\section*{Tensile strain from inclined edge dislocations in a doped nitride layer}

\subsection*{Premises and conventions}

I want the in-plane elastic strain, as a function of height, in a wurtzite nitride layer whose edge threading dislocations lean away from the growth direction. The layer grows along the hexagonal $c$ axis, which I take as the $z$ axis with unit vector $\mathbf e_z$, and it fills $0\le z\le H$. The $x$ axis lies along a $\langle 11\bar{2}0\rangle$ direction. Tensile strain and stress count as positive. The results hold under five premises.

\begin{enumerate}
\item Distortions are small and the elasticity is linear. The temperature, the stiffness and the stress-free lattice parameters are uniform. The donor, Si or Ge, enters through the tilt angle $\alpha$, which I treat as a given parameter.

\item The dislocations form six families, $k=0,\dots,5$, with Burgers vectors
\begin{equation}
\mathbf b_k=b\,\mathbf m_k,\qquad
\mathbf m_k=(\cos\theta_k,\ \sin\theta_k,\ 0),\qquad
\theta_k=\frac{k\pi}{3},
\label{eq:families}
\end{equation}
where $b$ is the basal lattice parameter. The density $\rho$ is the number of lines crossing unit area of a horizontal plane, and each family has the share $\rho/6$.

\item The lines are vertical below $z=0$. Above it they are straight and make the angle $\alpha$ with $\mathbf e_z$, where $0<\alpha<\pi/2$. They do not react with one another, so $\rho$ is independent of height, and their buried parts do not move.

\item The arrangement of lines is periodic in the plane, with a cell of any size. The substrate keeps the layer flat, and the elastic distortion has the same periodicity. Angle brackets denote the average over a cell at fixed height.

\item At $z=0$ the substrate holds the mean in-plane distortion at an equibiaxial compression $-e_0$, with $e_0>0$, whatever the thickness $H$. The top surface is flat and free of traction.
\end{enumerate}

I write $\beta$ for the elastic distortion tensor. Away from the lines, $\beta_{ij}$ is the derivative of the local elastic displacement $u_i$ with respect to $x_j$, and its symmetric part is the elastic strain $\varepsilon_{ij}$. I orient every line upward, with unit tangent $\mathbf t$, and fix the sign of its Burgers vector by
\begin{equation}
\oint_C \beta\,d\mathbf x=\mathbf b ,
\label{eq:burgers}
\end{equation}
for a circuit $C$ that encircles the line in the right-handed sense about $\mathbf t$. For a circuit around several lines the Burgers vectors add, each with a plus sign if the line pierces the circuit along its right-handed normal and with a minus sign otherwise.

\subsection*{The direction of the tilt}

The sign of the strain depends on which way a line leans relative to its extra half-plane, so I locate that half-plane first. For each family I define the horizontal unit vector
\begin{equation}
\mathbf n_k=\mathbf e_z\times\mathbf m_k=(-\sin\theta_k,\ \cos\theta_k,\ 0).
\label{eq:normal}
\end{equation}
Around a single vertical line I draw a long horizontal circuit that runs along $+\mathbf m_k$ on the $-\mathbf n_k$ side and returns on the $+\mathbf n_k$ side. This circuit is right-handed about $\mathbf e_z$. Its short ends drop out as they recede, because the distortion of a single line decays as the inverse distance. By Eq.~\eqref{eq:burgers}, the total elastic elongation along $\mathbf m_k$ is then smaller by $b$ on the $+\mathbf n_k$ side than on the other. The extra half-plane therefore lies on the $+\mathbf n_k$ side.

I describe the tilt by an azimuth $\psi$, common to all families and measured from $\mathbf n_k$ toward $\mathbf m_k$:
\begin{equation}
\mathbf t_k=\cos\alpha\,\mathbf e_z+\sin\alpha\,\mathbf d_k,\qquad
\mathbf d_k=\cos\psi\,\mathbf n_k+\sin\psi\,\mathbf m_k .
\label{eq:tilt}
\end{equation}
The six tilt directions are thus spread evenly, and lines with opposite Burgers vectors lean in opposite directions. At height $h$ a line is displaced from its foot at $z=0$ by $h\tan\alpha\,\mathbf d_k$.

The glide plane of the vertical line is spanned by $\mathbf e_z$ and $\mathbf m_k$. The part of the displacement along $\mathbf m_k$ is therefore glide, and the part along $\mathbf n_k$ is climb. Since $\mathbf t_k\cdot\mathbf m_k=\sin\alpha\sin\psi$, the inclined line keeps pure edge character for $\psi=0$ and $\psi=\pi$. For $\psi=0$ its half-plane recedes with increasing height, and for $\psi=\pi$ it advances.

\subsection*{A vertical Burgers circuit}

To compare the distortion at height $h$ with that at the base, I apply Eq.~\eqref{eq:burgers} to a vertical rectangle. Let $\mathbf p$ be any horizontal unit vector. The circuit runs a length $L$ along $\mathbf p$ at $z=0$, rises to $z=h$, returns along $-\mathbf p$ and descends to its start. Its right-handed normal is $\boldsymbol\nu=\mathbf p\times\mathbf e_z$.

I average the circuit integral over all horizontal translations of the rectangle within one cell. By premise 4 the two vertical sides sample the same mean distortion, and they cancel because they are traversed in opposite senses. The horizontal sides leave
\begin{equation}
\Bigl\langle\oint\beta\,d\mathbf x\Bigr\rangle=-L\,\Delta\beta\,\mathbf p,\qquad
\Delta\beta=\langle\beta\rangle(h)-\langle\beta\rangle(0).
\label{eq:left}
\end{equation}

Next I count the lines that pierce the rectangle. A line of family $k$ does so if its foot lies in the parallelogram spanned by the bottom edge $L\mathbf p$ and the vector $-h\tan\alpha\,\mathbf d_k$. That parallelogram has the area $Lh\tan\alpha\,|\mathbf d_k\cdot\boldsymbol\nu|$. The sign of the crossing is that of $\mathbf t_k\cdot\boldsymbol\nu=\sin\alpha\,\mathbf d_k\cdot\boldsymbol\nu$. With $\rho/6$ feet per unit area, the mean signed number of crossings is
\begin{equation}
N_k=\frac{\rho}{6}\,Lh\tan\alpha\;\mathbf d_k\cdot\boldsymbol\nu .
\label{eq:count}
\end{equation}
I equate Eq.~\eqref{eq:left} to the mean enclosed Burgers vector $\sum_k N_k\mathbf b_k$. The length $L$ cancels:
\begin{equation}
\Delta\beta\,\mathbf p=-\frac{b\rho h\tan\alpha}{6}\sum_{k=0}^{5}\mathbf m_k\,(\mathbf d_k\cdot\boldsymbol\nu).
\label{eq:balance}
\end{equation}

To remove $\boldsymbol\nu$, I use the fact that a quarter turn about $\mathbf e_z$ preserves scalar products, and then the cyclic property of the triple product:
\begin{equation}
\begin{aligned}
\mathbf n_k\cdot\boldsymbol\nu&=-(\mathbf e_z\times\mathbf m_k)\cdot(\mathbf e_z\times\mathbf p)=-\mathbf m_k\cdot\mathbf p,\\
\mathbf m_k\cdot\boldsymbol\nu&=\mathbf p\cdot(\mathbf e_z\times\mathbf m_k)=\mathbf n_k\cdot\mathbf p .
\end{aligned}
\label{eq:products}
\end{equation}
Equation~\eqref{eq:balance} holds for every horizontal $\mathbf p$, so it determines the in-plane $2\times2$ block of $\Delta\beta$:
\begin{equation}
\Delta\beta_\parallel=\frac{b\rho h\tan\alpha}{6}\sum_{k=0}^{5}
\left(\cos\psi\;\mathbf m_k\mathbf m_k^{\mathsf T}-\sin\psi\;\mathbf m_k\mathbf n_k^{\mathsf T}\right).
\label{eq:tensor}
\end{equation}
For $\psi=0$ each family thus contributes a uniaxial extension along its own Burgers vector.

\subsection*{Sum over the equivalent directions}

With the double-angle formulas, the two dyads are
\begin{equation}
\begin{aligned}
\mathbf m_k\mathbf m_k^{\mathsf T}&=\frac12
\begin{pmatrix}1+\cos2\theta_k&\sin2\theta_k\\ \sin2\theta_k&1-\cos2\theta_k\end{pmatrix},\\
\mathbf m_k\mathbf n_k^{\mathsf T}&=\frac12
\begin{pmatrix}-\sin2\theta_k&1+\cos2\theta_k\\ -1+\cos2\theta_k&\sin2\theta_k\end{pmatrix}.
\end{aligned}
\label{eq:dyads}
\end{equation}
The six numbers $\exp(2i\theta_k)$ run twice through the cube roots of unity and add to zero. All terms in $\cos2\theta_k$ and $\sin2\theta_k$ therefore vanish from the sum, which leaves
\begin{equation}
\Delta\beta_\parallel=\frac12\,b\rho h\tan\alpha
\begin{pmatrix}\cos\psi&-\sin\psi\\ \sin\psi&\cos\psi\end{pmatrix}.
\label{eq:summed}
\end{equation}
The part in $\sin\psi$ is antisymmetric, so the glide component of the tilt rotates the lattice about $\mathbf e_z$ and adds no mean in-plane strain. The part in $\cos\psi$ is an equibiaxial strain, tensile when the half-planes recede and compressive when they advance.

From here on I take pure climb with receding half-planes, $\psi=0$. The tensile strain added at height $h$ is then
\begin{equation}
\boxed{\;\Delta\varepsilon(h)=\tfrac12\,b\rho h\tan\alpha\;}
\label{eq:added}
\end{equation}
in every in-plane direction.

I check the factor by counting missing material. At height $h$ each half-plane has receded by $h\tan\alpha$, which removes a strip of area $bh\tan\alpha$ from the horizontal section. The remaining lattice covers the same total area, so it is stretched by the area fraction $b\rho h\tan\alpha$. This equals the sum $2\Delta\varepsilon$ of the two in-plane normal strains given by Eq.~\eqref{eq:added}.

\subsection*{Strain profile and thickness average}

Adding the strain at the base from premise 5, I obtain the mean in-plane strain
\begin{equation}
\varepsilon(h)=-e_0+gh,\qquad g=\tfrac12\,b\rho\tan\alpha .
\label{eq:profile}
\end{equation}
The thickness $H$ does not appear, so material already grown keeps its mean strain as growth continues. The mean in-plane strain vanishes at
\begin{equation}
\boxed{\;h_0=\frac{e_0}{g}=\frac{2e_0}{b\rho\tan\alpha}\;}
\label{eq:zero}
\end{equation}
and is tensile above this height. For a layer of thickness $H$, the thickness average of the added strain is
\begin{equation}
\boxed{\;\overline{\Delta\varepsilon}=\frac1H\int_0^H gz\,dz=\tfrac14\,b\rho H\tan\alpha\;}
\label{eq:average}
\end{equation}
which is half the value at the surface. The averaged total strain $\bar\varepsilon=-e_0+gH/2$ therefore vanishes at $H=2h_0$. For $h_0<H<2h_0$ the mean strain is tensile at the surface while its thickness average is compressive.

Solving $\varepsilon(H)=0$ for the angle gives the tilt $\alpha_c$ below which the mean strain is compressive at every height:
\begin{equation}
\tan\alpha_c=\frac{2e_0}{b\rho H}.
\label{eq:critical}
\end{equation}

\subsection*{Stress}

Mechanical equilibrium without body forces requires $\partial_j\sigma_{ij}=0$, summed over $j$. The horizontal derivatives of a periodic field average to zero, so $\langle\sigma_{iz}\rangle$ is independent of height. It vanishes at the free surface and hence throughout the layer. The stiffness is uniform, so the averages obey Hooke's law for a hexagonal crystal:
\begin{equation}
\begin{aligned}
\langle\sigma_{zz}\rangle&=2C_{13}\,\varepsilon+C_{33}\langle\varepsilon_{zz}\rangle=0,\\
\langle\sigma_{xx}\rangle=\langle\sigma_{yy}\rangle&=(C_{11}+C_{12})\,\varepsilon+C_{13}\langle\varepsilon_{zz}\rangle .
\end{aligned}
\label{eq:hooke}
\end{equation}
The first line gives $\langle\varepsilon_{zz}\rangle=-2C_{13}\varepsilon/C_{33}$. Inserting this in the second gives the mean biaxial stress
\begin{equation}
\sigma(h)=M\varepsilon(h),\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
\label{eq:stress}
\end{equation}
The stress is thus linear in height and changes sign at the same $h_0$ as the strain.

\subsection*{Numerical illustration: Ge-doped GaN with nearly vertical lines}

I take a model Ge-doped GaN layer of thickness $H=5\,\mu\mathrm{m}$, with an assumed tilt of $\alpha=1^\circ$. I also assume $b=0.32\,\mathrm{nm}$, $\rho=10^{9}\,\mathrm{cm}^{-2}$ and $e_0=0.10\,\%$. For the stiffness I use the compiled GaN values $C_{11}=390\,\mathrm{GPa}$ and $C_{33}=398\,\mathrm{GPa}$ (Oses 2018), together with assumed values $C_{12}=140\,\mathrm{GPa}$ and $C_{13}=100\,\mathrm{GPa}$. The results below rest on these assumed parameters and belong to the model.

Across the layer each line moves sideways by $H\tan\alpha=87.3\,\mathrm{nm}$, and the strain gradient is $g=2.79 \times 10^{-5}\,\mu\mathrm{m}^{-1}$. Equations~\eqref{eq:added} and \eqref{eq:average} give
\begin{equation}
\Delta\varepsilon(H)=0.0140\,\%,\qquad
\overline{\Delta\varepsilon}=0.00698\,\% .
\end{equation}
At the surface the tilt removes $14.0\,\%$ of the initial compression and leaves $\varepsilon(H)=-0.0860\,\%$. With $M=480\,\mathrm{GPa}$, the stress runs from $-480\,\mathrm{MPa}$ at the base to $-413\,\mathrm{MPa}$ at the surface, with a thickness average of $-446\,\mathrm{MPa}$.

Equation~\eqref{eq:zero} puts the zero of the strain at $h_0=35.8\,\mu\mathrm{m}$, which exceeds $H$. By Eq.~\eqref{eq:critical}, the mean strain at the surface of this layer would turn tensile at tilts above $\alpha_c=7.13^\circ$. With its nearly vertical dislocations, the model layer has a compressive mean strain at every height.

Equation~\eqref{eq:profile} gives the strain profiles $\varepsilon(h)$ that I plot for the model tilt of $1^\circ$ and for four larger tilts, with $b=0.32\,\mathrm{nm}$, $\rho=10^{9}\,\mathrm{cm}^{-2}$ and $e_0=0.10\,\%$ held fixed. All profiles start from $-e_0$ at the base and rise with a slope proportional to $\tan\alpha$. At $\alpha_c=7.13^\circ$ the strain reaches zero just at the surface, and at larger tilts the zero $h_0$ moves into the layer, so that a tensile upper part lies on a compressed lower part.

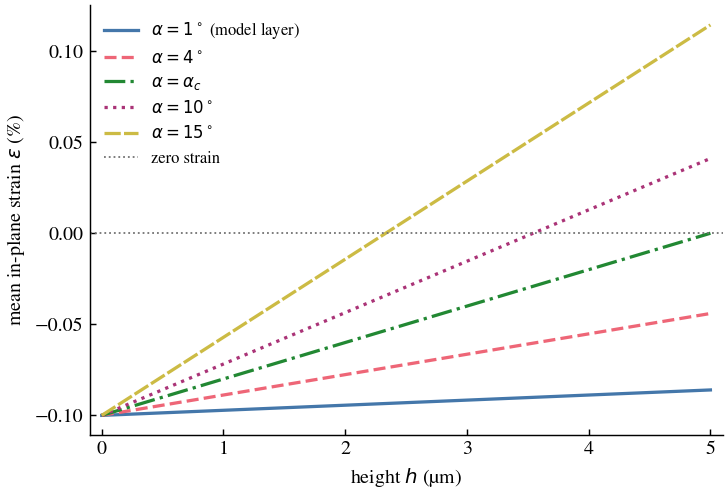

